# Dutta–Horn relation for activated resistance noise in metal lines

The resistance noise of a metal line depends on frequency and on temperature. When the noise comes from many thermally activated defect processes, these two dependences are tied together, because both are set by the same distribution of activation energies. The relation is derived here with its remainder, and is then applied to a model Al(Cu) line before and after electromigration stress.

## 1. Premises and conventions

The absolute temperature is $T$, Boltzmann's constant is $k$, the frequency is $f$, and $\omega=2\pi f$. The spectral density $S$ of the resistance is one-sided and counted per hertz, so that $\int_0^\infty S\,df$ is the variance of the resistance. The premises are as follows.

1. The resistance fluctuation is a sum of contributions from statistically independent defect processes. The line is in a stationary state during each measurement, at a uniform temperature, and the probing current does not alter the rates.
2. Each process switches between two states of equal free energy. The resistances of the two states differ by $\Delta R$, which does not depend on $T$.
3. The relaxation time of a process with activation energy $E$ is
$$\tau(E,T)=\tau_0\,e^{E/kT},$$
with one attempt time $\tau_0$, independent of $T$, for all processes.
4. The variance contributed by processes with energies between $E$ and $E+dE$ is $D(E)\,dE$. The function $D\ge 0$ does not depend on $T$ and is not identically zero. It vanishes outside a finite interval of positive energies. Its derivative $D'$ is continuous and obeys
$$|D'(E_1)-D'(E_2)|\le M\,|E_1-E_2|$$
with a constant $M$.
5. The frequency satisfies $\omega\tau_0<1$.

Two logarithmic slopes describe the noise:
$$\gamma=-\left(\frac{\partial\ln S}{\partial\ln\omega}\right)_T,\qquad s=\left(\frac{\partial\ln S}{\partial\ln T}\right)_\omega .$$
The first is the local exponent in $S\propto\omega^{-\gamma}$. In logarithms of dimensional quantities, a fixed unit is divided out; it does not affect the slopes.

At constant current $I$ the resistance fluctuations contribute the voltage noise $I^2S$, which has the same $\gamma$ and $s$. If the recorded quantity is $S/R^2$, its temperature slope is $s-2\,d\ln R/d\ln T$. The term $2\,d\ln R/d\ln T$ must then be added to obtain $s$.

## 2. Spectrum of one process

Let $\sigma=\pm1$ label the two states, so that the resistance deviates from its mean by $\sigma\,\Delta R/2$. Equal free energies make the two switching rates equal; call each of them $r$. The occupation probabilities obey
$$\frac{dp_+}{dt}=r(p_--p_+),\qquad \frac{dp_-}{dt}=r(p_+-p_-).$$
Subtraction gives $d(p_+-p_-)/dt=-2r(p_+-p_-)$. The mean of $\sigma$ therefore relaxes as $e^{-t/\tau}$ with $\tau=1/(2r)$. A process that starts in state $\sigma$ has the conditional mean $\sigma e^{-t/\tau}$ after a time $t$. Since $\sigma^2=1$, the stationary correlation function of the resistance is
$$C(t)=\frac{(\Delta R)^2}{4}\,e^{-|t|/\tau}.$$

By the Wiener–Khinchin theorem for a stationary process, in the stated convention,
$$S_1(\omega)=4\int_0^\infty C(t)\cos\omega t\,dt .$$
The integral follows from the real part of $\int_0^\infty e^{-t/\tau+i\omega t}dt=\tau/(1-i\omega\tau)$:
$$S_1(\omega)=4\,\frac{(\Delta R)^2}{4}\,\frac{\tau}{1+\omega^2\tau^2}.$$
Integration over $f$ from zero to infinity returns the variance $(\Delta R)^2/4$, as the convention requires.

## 3. Sum over activation energies

Correlation functions of independent contributions add, and so do their spectra. With $D(E)$ as the variance per unit energy,
$$S(\omega,T)=4\int_0^\infty D(E)\,\frac{\tau(E,T)}{1+\omega^2\tau(E,T)^2}\,dE. \tag{1}$$

Define
$$\Lambda=\ln(\omega\tau_0)<0,\qquad \tilde E=-kT\Lambda>0,\qquad x=\frac{E-\tilde E}{kT}.$$
Then $\ln(\omega\tau)=\Lambda+E/kT=x$, so $\omega\tau=e^x$. The kernel in (1) becomes
$$\frac{\tau}{1+\omega^2\tau^2}=\frac1\omega\,\frac{e^x}{1+e^{2x}}=\frac{1}{2\omega\cosh x}.$$
It has its maximum at $x=0$, that is, at $E=\tilde E$, where $\omega\tau=1$. At a given frequency and temperature, a process of given variance thus contributes most when its activation energy is $\tilde E$.

The integral of $1/\cosh x$ over the real line is $\pi$, since $2\arctan(e^x)$ is an antiderivative. It is therefore convenient to define the normalised average
$$\langle g\rangle=\frac1\pi\int_{-\infty}^{\infty}\frac{g(x)}{\cosh x}\,dx .$$
With $dE=kT\,dx$, and with $D=0$ for $E\le0$ so that the lower limit can be extended, equation (1) reads
$$S(\omega,T)=\frac{2\pi kT}{\omega}\,\langle D\rangle,\qquad \langle D\rangle=\langle D(\tilde E+kTx)\rangle. \tag{2}$$
No approximation has been made in passing from (1) to (2). The average $\langle D\rangle$ is positive because $D$ is continuous, non-negative and not identically zero.

## 4. The two slopes

The weight $1/(\pi\cosh x)$ contains neither $\omega$ nor $T$. Both enter the average through the argument $E=\tilde E+kTx=kT(x-\Lambda)$. At fixed $x$,
$$\left(\frac{\partial E}{\partial\ln\omega}\right)_{T,x}=-kT,\qquad
\left(\frac{\partial E}{\partial\ln T}\right)_{\omega,x}=kT(x-\Lambda)=E .$$
Differentiation under the integral is justified because $D'$ is bounded and vanishes outside a finite interval. Near any chosen $\omega$ and $T$, the differentiated integrands are bounded by a constant times the integrable weight.

For the frequency slope, the factor $1/\omega$ in (2) contributes $-1$ to $\partial\ln S/\partial\ln\omega$, and the average contributes $-kT\langle D'\rangle/\langle D\rangle$. Hence
$$\gamma=1+\frac{kT\langle D'\rangle}{\langle D\rangle}. \tag{3}$$
For the temperature slope, the factor $T$ contributes $+1$, and the average contributes $\langle E D'\rangle/\langle D\rangle$:
$$s=1+\frac{\langle E\,D'\rangle}{\langle D\rangle}. \tag{4}$$
Here $D'$ is taken at $\tilde E+kTx$ inside the averages.

The same slopes follow from differentiating the Lorentzian in (1) while $D(E)$ is held fixed. Since
$$-\frac{\partial}{\partial\ln\omega}\ln\frac{\tau}{1+\omega^2\tau^2}=\frac{2e^{2x}}{1+e^{2x}}=1+\tanh x,$$
and since $\partial\ln\tau/\partial\ln T=-E/kT$, one finds
$$\gamma=\frac{\langle D\,(1+\tanh x)\rangle}{\langle D\rangle},\qquad
s=\frac{\langle D\,(E/kT)\tanh x\rangle}{\langle D\rangle}. \tag{5}$$
These forms contain no derivative of $D$ and give a separate route to the slopes.

## 5. Elimination of the distribution

Insert $E=-kT\Lambda+kTx$ into (4):
$$s-1=-\Lambda\,\frac{kT\langle D'\rangle}{\langle D\rangle}+\frac{kT\langle xD'\rangle}{\langle D\rangle}.$$
By (3), the first fraction is $\gamma-1$. Solving for $\gamma$ gives
$$\gamma=1-\frac{s-1}{\ln(\omega\tau_0)}+\rho,\qquad
\rho=\frac{kT\,\langle xD'\rangle}{\ln(\omega\tau_0)\,\langle D\rangle}. \tag{6}$$
This identity holds under the premises of Section 1. What remains is to bound $\rho$.

The weight is even in $x$, so $\langle x\rangle=0$. A constant may therefore be subtracted from $D'$ in the numerator:
$$\langle xD'(\tilde E+kTx)\rangle=\big\langle x\,[D'(\tilde E+kTx)-D'(\tilde E)]\big\rangle .$$
Premise 4 bounds the bracket by $MkT|x|$. The absolute value of the average is thus at most $MkT\langle x^2\rangle$.

To find the second moment, expand $1/\cosh x=2\sum_{n\ge0}(-1)^n e^{-(2n+1)x}$ for $x>0$. Integration term by term gives
$$\langle x^2\rangle=\frac{8}{\pi}\sum_{n=0}^\infty\frac{(-1)^n}{(2n+1)^3}=\frac8\pi\,\frac{\pi^3}{32}=\frac{\pi^2}{4}.$$
The exchange of sum and integral is allowed because the sum of the integrals of the absolute values converges. It follows that
$$|\rho|\le\frac{\pi^2}{4}\,\frac{M(kT)^2}{|\ln(\omega\tau_0)|\,\langle D\rangle}. \tag{7}$$

A broad distribution is one for which the right-hand side of (7) is small compared with the accuracy wanted in $\gamma$. Dropping $\rho$ then gives the Dutta–Horn relation:
$$\boxed{\;\gamma(\omega,T)\simeq1-\frac{1}{\ln(\omega\tau_0)}\left[\frac{\partial\ln S(\omega,T)}{\partial\ln T}-1\right]\;} \tag{8}$$

The role of the width can be made explicit. For a distribution $D(E)=D_0\,\varphi((E-E_c)/W)$ of fixed shape $\varphi$, the constant $M$ scales as $D_0/W^2$. At a fixed value of $(\tilde E-E_c)/W$ where $\varphi$ is positive, the bound (7) falls as $(kT/W)^2/|\Lambda|$ when $kT/W$ tends to zero. Let $cW$, with fixed $c>0$, be the distance from the lower end of the distribution to $\tilde E$. Since $D$ vanishes for $E\le0$, $\tilde E=kT|\Lambda|\ge cW$. The limit therefore requires $|\Lambda|$ to grow at least as $cW/kT$.

## 6. Which energies are probed

The Lipschitz condition on $D'$ also gives
$$|D(\tilde E+kTx)-D(\tilde E)-kTx\,D'(\tilde E)|\le\tfrac12M(kT)^2x^2 .$$
Averaging removes the linear term and leaves
$$|\langle D\rangle-D(\tilde E)|\le\frac{\pi^2}{8}M(kT)^2. \tag{9}$$
When this bound is small compared with $D(\tilde E)$, equation (2) becomes
$$S(\omega,T)\simeq\frac{2\pi kT}{\omega}D(\tilde E)=\frac{kT}{f}D(\tilde E),\qquad \tilde E=-kT\ln(\omega\tau_0). \tag{10}$$
Thus $fS/kT$ is an estimate of the distribution at the energy $\tilde E$.

The window around $\tilde E$ has a finite width. Its root-mean-square half-width is $\sqrt{\langle x^2\rangle}\,kT=\pi kT/2$. The fraction of the weight within $|x|<X$ is $(2/\pi)\arctan(\sinh X)$, because the derivative of $\arctan(\sinh X)$ is $1/\cosh X$. Setting the fraction to nine tenths gives $X=$ 2.54. Structure in $D$ that is much narrower than $kT$ is therefore averaged over by the window.

Equation (10) shows why the two slopes are linked. Changes of $\ln\omega$ and of $\ln T$ move the same window along the energy axis:
$$\left(\frac{\partial\tilde E}{\partial\ln\omega}\right)_T=-kT,\qquad
\left(\frac{\partial\tilde E}{\partial\ln T}\right)_\omega=\tilde E=kT\,|\ln(\omega\tau_0)| .$$
A relative change of temperature moves the window $|\ln(\omega\tau_0)|$ times as far as an equal relative change of frequency, and in the opposite direction. That ratio is the denominator in (8).

Three consequences follow.

- **Sign.** Since $\ln(\omega\tau_0)<0$, relation (8) gives $\gamma>1$ when the noise rises faster than $T$, and $\gamma<1$ when it rises more slowly or falls. To leading order, these cases correspond to $D'(\tilde E)>0$ and $D'(\tilde E)<0$. If $S\propto T$, relation (8) gives $\gamma=1$.
- **Attempt time.** Let two measurements at $(\omega_1,T_1)$ and $(\omega_2,T_2)$, with $T_1\ne T_2$, give the same value of $\omega S/T$. If both windows lie on one strictly monotonic part of $D$, equation (10) implies equal $\tilde E$. Then $T_1\ln(\omega_1\tau_0)=T_2\ln(\omega_2\tau_0)$, and
$$\ln\tau_0=\frac{T_2\ln\omega_2-T_1\ln\omega_1}{T_1-T_2},$$
with $\omega$ in reciprocal seconds and $\tau_0$ in seconds. The equality is to the order of (10).
- **Change of a line.** If stress alters $D$ but leaves $\tau_0$ unchanged, the ratio of the spectra after and before stress, at equal $\omega$ and $T$, estimates the ratio of the two distributions at $\tilde E$.

## 7. Illustration: a model Al(Cu) line before and after stress

The line is measured at $T=$ 350 K and $f=$ 1 Hz. The attempt time is assumed to be the inverse Debye angular frequency, $\tau_0=\hbar/(k\theta_D)$. The model takes $\theta_D=$ 428 K, the compiled value for aluminium (Wikipedia), for the Al(Cu) line. This gives $\tau_0=$ 1.78 × 10⁻¹⁴ s and $\ln(\omega\tau_0)=$ −29.8. With $kT=$ 30.2 meV, the probed energy is
$$\tilde E=-kT\ln(\omega\tau_0),$$
which equals 0.899 eV. The root-mean-square half-width of the window is 47.4 meV. A tenfold increase of the attempt time would lower $\tilde E$ by $kT\ln10$, or 69.4 meV.

**Distributions.** Define the bump
$$B(E;E_c,W)=\cos^2\frac{\pi(E-E_c)}{2W}\quad\text{for }|E-E_c|<W,$$
and $B=0$ elsewhere. Its value and slope vanish at the edges, and within them its second derivative is $-(\pi^2/2W^2)\cos[\pi(E-E_c)/W]$. Its slope therefore satisfies the Lipschitz condition with the constant $\pi^2/(2W^2)$.

Before stress the distribution is $D_b=D_0B(E;E_1,W_1)$, with an assumed centre $E_1=$ 1.2 eV and an assumed half-width $W_1=$ 0.8 eV. Stress is assumed to add a second population of defects:
$$D_a=D_b+qD_0B(E;E_2,W_2).$$
Its assumed parameters are $E_2=$ 0.7 eV, $W_2=$ 0.5 eV and $q=$ 1.5. The common factor $D_0$ cancels from the slopes and from the ratio of the spectra. The Lipschitz constants are
$$M_b=\frac{\pi^2D_0}{2W_1^2},\qquad M_a\le\frac{\pi^2D_0}{2}\left(\frac1{W_1^2}+\frac{q}{W_2^2}\right),$$
and the upper limit for $M_a$ is used in the bound.

**Slopes.** The averages in (5) are evaluated numerically over the full distributions. The resulting $s$ is inserted into (8), and the exponent so obtained is compared with the full $\gamma$ from (5).

| Quantity | Before stress | After stress |
|---|---|---|
| $D(\tilde E)/D_0$ | 0.690 | 1.675 |
| $s=\partial\ln S/\partial\ln T$ | 3.328 | -0.369 |
| $\gamma$ from relation (8) | 1.0781 | 0.9541 |
| $\gamma$ from the full average (5) | 1.0784 | 0.9546 |
| bound (7) on their difference | 0.0008 | 0.0017 |

In both states the difference between the two exponents lies within the bound. The ratio of the spectra after and before stress, from (2), is 2.419; the ratio of the distributions at $\tilde E$ is 2.427.

In this model the added population turns the slope of the distribution at $\tilde E$ from positive to negative. The exponent accordingly passes from above 1 to below 1, and the noise, which rose with temperature before stress, falls with temperature after it. With the assumed $\tau_0$, the temperature slopes before and after stress give, through (8), the change of the frequency exponent to within the sum of the two bounds in the table.

The plot below shows the two model distributions, with the probed energy $\tilde E$ marked for $T=$ 350 K and $f=$ 1 Hz. At $\tilde E$ the distribution rises with energy before stress and falls after it, although its value there is larger after stress.

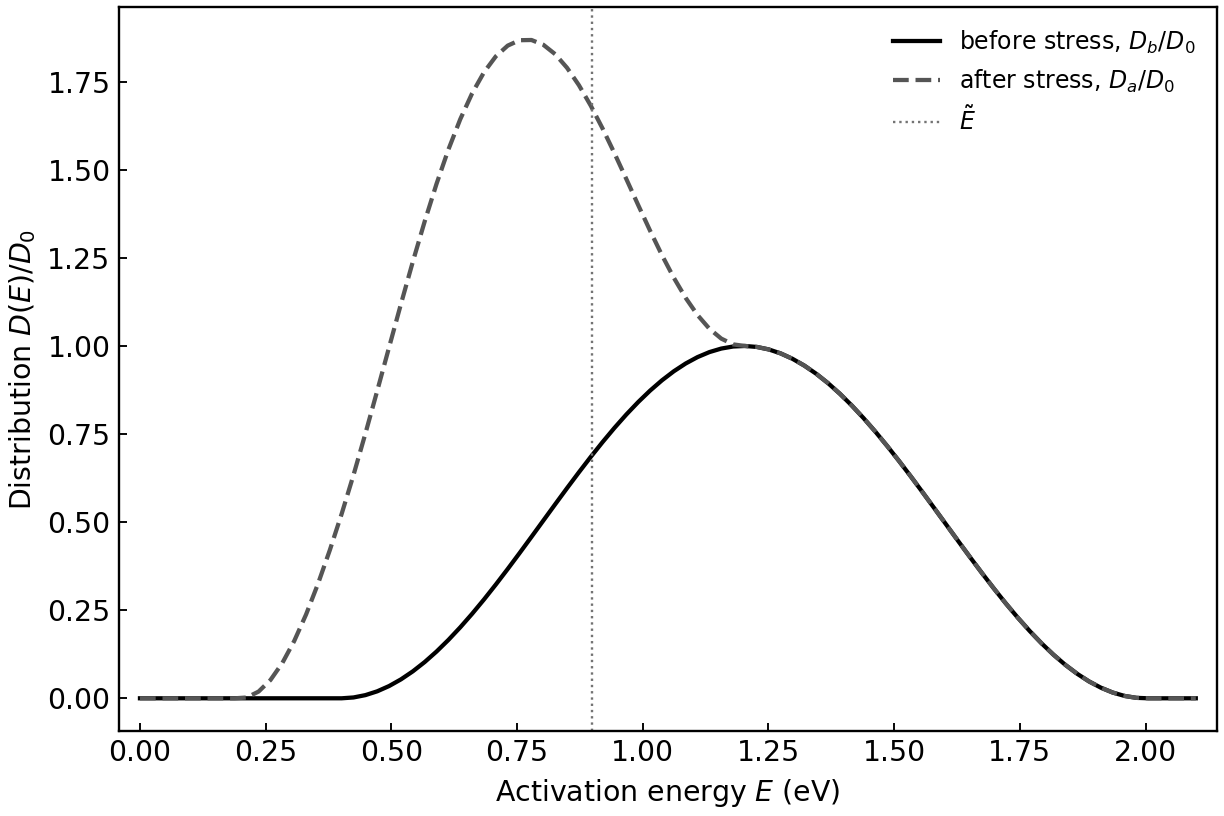

